SO(7) labels of the quartets of Sm³⁺ (4f⁵): a worked problem

Problem

Treat Sm³⁺ as the pure configuration 4f⁵ in LS coupling: N = 5 electrons in a shell with l = 3, which has n = 2l+1 = 7 orbitals. The quartets are the states with spin S = 3/2.

(a) Derive the SO(2l+1) label W from the seniority v and the spin S.
(b) Show that each W belongs to two pairs (v, S), and that in the f shell each pair carries a single W.
(c) Find W, the number of orbital states and the partner pair for each quartet seniority of 4f⁵.
(d) Take the model interaction V = hcγC/10, where C is the Casimir operator defined below and γ = 1500 cm⁻¹ is an assumed parameter. Find the quartet shifts and their separation.

Conventions

The operator f†(m,σ) creates an electron with orbital projection m = −l, …, l and spin σ = ↑ or ↓. Angular momenta are in units of ħ. The spin and quasispin operators are

S₊ = Σₘ f†(m,↑) f(m,↓),  Sz = (N↑ − N↓)/2,
Q₊ = Σₘ (−1)ᵐ f†(m,↑) f†(−m,↓),  Qz = (N − n)/2,

with S₋ and Q₋ the adjoints of S₊ and Q₊. The two sets obey angular momentum commutation rules and commute with each other. The seniority v is the electron number of the lowest member of a quasispin multiplet, which Q₋ annihilates. Setting Qz = −Q at N = v gives

Q = (n − v)/2.  (1)

The generators of SO(n) are

X(m,m′) = E(m,m′) − (−1)^(m+m′) E(−m′,−m),
E(m,m′) = Σσ f†(m,σ) f(m′,σ).

The diagonal generator X(m,m) is the occupation of orbital m minus that of orbital −m. A highest-weight state is annihilated by all X(m,m′) with m > m′. Its eigenvalues of X(l,l), …, X(1,1), in that order, form the label W = (w₁ … wₗ) of an irreducible representation. The Casimir operator and its standard eigenvalue are

C = ½ Σ X(m,m′) X(m′,m) = Σᵢ wᵢ(wᵢ + n − 2i),  (2)

where the first sum runs over m and m′ and the second over i = 1, …, l.

Solution

Step 1. W is constant along spin and quasispin multiplets

Each E is summed over spin and so commutes with the spin operators. With Q₊ it gives

[E(m,m′), Q₊] = (−1)^m′ [f†(m,↑) f†(−m′,↓) + f†(−m′,↑) f†(m,↓)].

The second term of X(m,m′) gives the same expression with the opposite sign, so X commutes with Q₊. The adjoint of X(m,m′) is X(m′,m), and X conserves N, so it also commutes with Q₋ and Qz. We may therefore find W at N = v and Sz = S, where there are

p = v/2 + S electrons with spin up,  q = v/2 − S with spin down.

The allowed pairs (v, S) are those with integers p ≥ q ≥ 0 and p + q ≤ n.

Step 2. A highest-weight determinant (part a)

Let Φ be the determinant in which each spin direction fills the orbitals from m = l downwards. It has three properties.

• S₊Φ = 0, because q ≤ p: every orbital with a down electron already holds an up electron. Thus Φ has spin S.

• Q₋Φ = 0. To act, Q₋ needs an up electron at m and a down electron at −m. This requires l − p + 1 ≤ m ≤ −l + q − 1, hence p + q ≥ n + 1, which is excluded. Thus Φ has seniority v.

• E(m,m′)Φ = 0 for m > m′, because no electron can move to a higher orbital of the same spin. Both terms of a raising generator X are of this kind, so Φ is a highest-weight state.

To read off its weight, consider k electrons of one spin. For k ≤ l they add 1 to each of the first k entries of W. For k > l they fill all orbitals with m ≥ 0 and leave the n − k lowest empty, so they add 1 to each of the first n − k entries.

The up electrons therefore add 1 to min(p, n − p) entries. The down electrons add 1 to q entries, and q ≤ min(p, n − p). There are q entries equal to 2, followed by min(p − q, n − p − q) entries equal to 1:

W = (2ᵃ 1ᵇ 0 … 0),  a = v/2 − S,  b = min(2S, 2l+1−v).  (3)

The superscripts count repeated entries.

Step 3. Interchange of S and Q (part b)

Inserting (1) into (3) gives

a = n/2 − S − Q,  b = 2 min(S, Q).  (4)

Both expressions are symmetric in S and Q. For a given W, the smaller of the two is b/2 and the larger is n/2 − a − b/2. They differ, because 2S + 2Q = n − 2a is odd. Either may be the spin, so W belongs to two pairs, with S₂ = Q₁ and Q₂ = S₁. By (1),

v₁ + 2S₂ = v₂ + 2S₁ = 2l + 1.  (5)

It follows that v₁ + v₂ = n + 2a is odd. Since Q₊ adds two electrons, one pair occurs in configurations with even N and the other in those with odd N.

Step 4. Completeness in the f shell (part b)

Acting on Φ with the spin, quasispin and SO(7) generators produces gD states, where g = (2S+1)(2Q+1) and D is the dimension of W. Weyl's dimension formula for SO(7) is

D = xyz(x² − y²)(x² − z²)(y² − z²)/90,

with x = w₁ + 5/2, y = w₂ + 3/2 and z = w₃ + 1/2. The table lists all allowed pairs; the two pairs in a row share g and D.

W       (v, S), S < Q    (v, S), S > Q    g × D
(000)   (0, 0)           (7, 7/2)         8 × 1
(100)   (1, 1/2)         (6, 3)           14 × 7
(110)   (2, 1)           (5, 5/2)         18 × 21
(111)   (3, 3/2)         (4, 2)           20 × 35
(200)   (2, 0)           (7, 5/2)         6 × 27
(210)   (3, 1/2)         (6, 2)           10 × 105
(211)   (4, 1)           (5, 3/2)         12 × 189
(220)   (4, 0)           (7, 3/2)         4 × 168
(221)   (5, 1/2)         (6, 1)           6 × 378
(222)   (6, 0)           (7, 1/2)         2 × 294

Spaces with different (v, S) are orthogonal, so together they hold 2 Σ gD = 16384 states. This equals 2¹⁴, the number of ways to occupy the 14 spin orbitals. No states remain for a further representation: each pair (v, S) of the f shell carries the W of (3) once.

Step 5. The quartets of 4f⁵ (part c)

With N = 5 the seniority is odd and at most 5, and S = 3/2 requires v ≥ 3.

For v = 3, Q = 2. Equation (3) gives a = 0 and b = min(3, 4) = 3, so W = (111), with 35 orbital states. They are obtained by applying Q₊ to the quartets of f³. By (5) the partner is v = 4, S = 2, which first occurs as the quintets of f⁴.

For v = 5, Q = 1. Now a = 1 and b = min(3, 2) = 2, so W = (211), with 189 orbital states. Here Φ has up electrons at m = 3, 2, 1, 0 and a down electron at m = 3. The partner is v = 4, S = 1, which first occurs as the seniority-4 triplets of f⁴.

As a check, 4f⁵ has 245 determinants with Sz = 3/2 and 21 with Sz = 5/2. The difference, 224, counts the quartet orbital states and equals 35 + 189.

Step 6. Energies (part d)

Summing (2) over a entries equal to 2 and b entries equal to 1 gives

C = (a + b)(n − a − b) + a(n + 2 − a).

By (4), a + b = n/2 − |S − Q| and a = n/2 − S − Q, so

C = n(n + 2)/2 − 2S(S + 1) − 2Q(Q + 1).  (6)

For the quartets, (6) gives C = 12 for W = (111) and C = 20 for W = (211). The shifts, as wavenumbers, are

V(111)/hc = 1500 cm⁻¹ × 12/10 = 1800 cm⁻¹,
V(211)/hc = 1500 cm⁻¹ × 20/10 = 3000 cm⁻¹.

In this model, with the assumed γ, the seniority-5 quartets lie above the seniority-3 quartets by

ΔV = 1.240 × 10⁻⁴ eV cm × 1200 cm⁻¹ = 0.149 eV.

Compared with the doublets of 4f⁵ of the same seniority, the quartets lie lower, as the plot of the shift against v shows for n = 7 and γ = 1500 cm⁻¹. The curves follow (6) with v treated as continuous, and the points mark the allowed pairs (v, S). Because S and Q enter (6) in separate terms, the curves differ by a constant, and the step from v = 3 to v = 5 is 1200 cm⁻¹ for both spins.

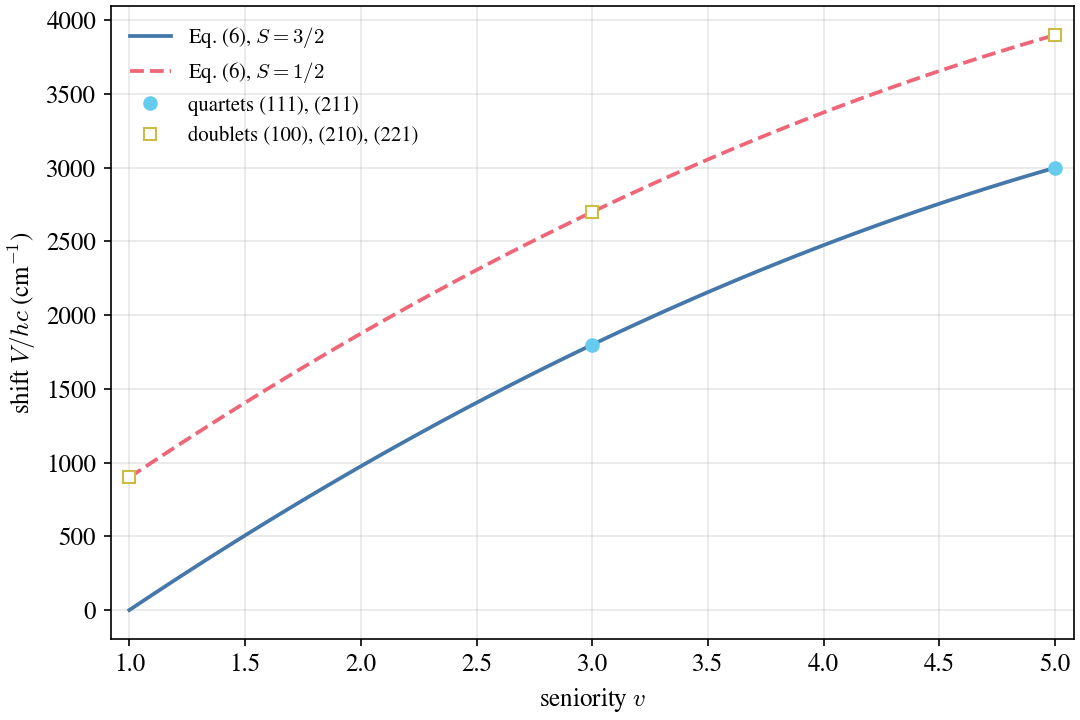

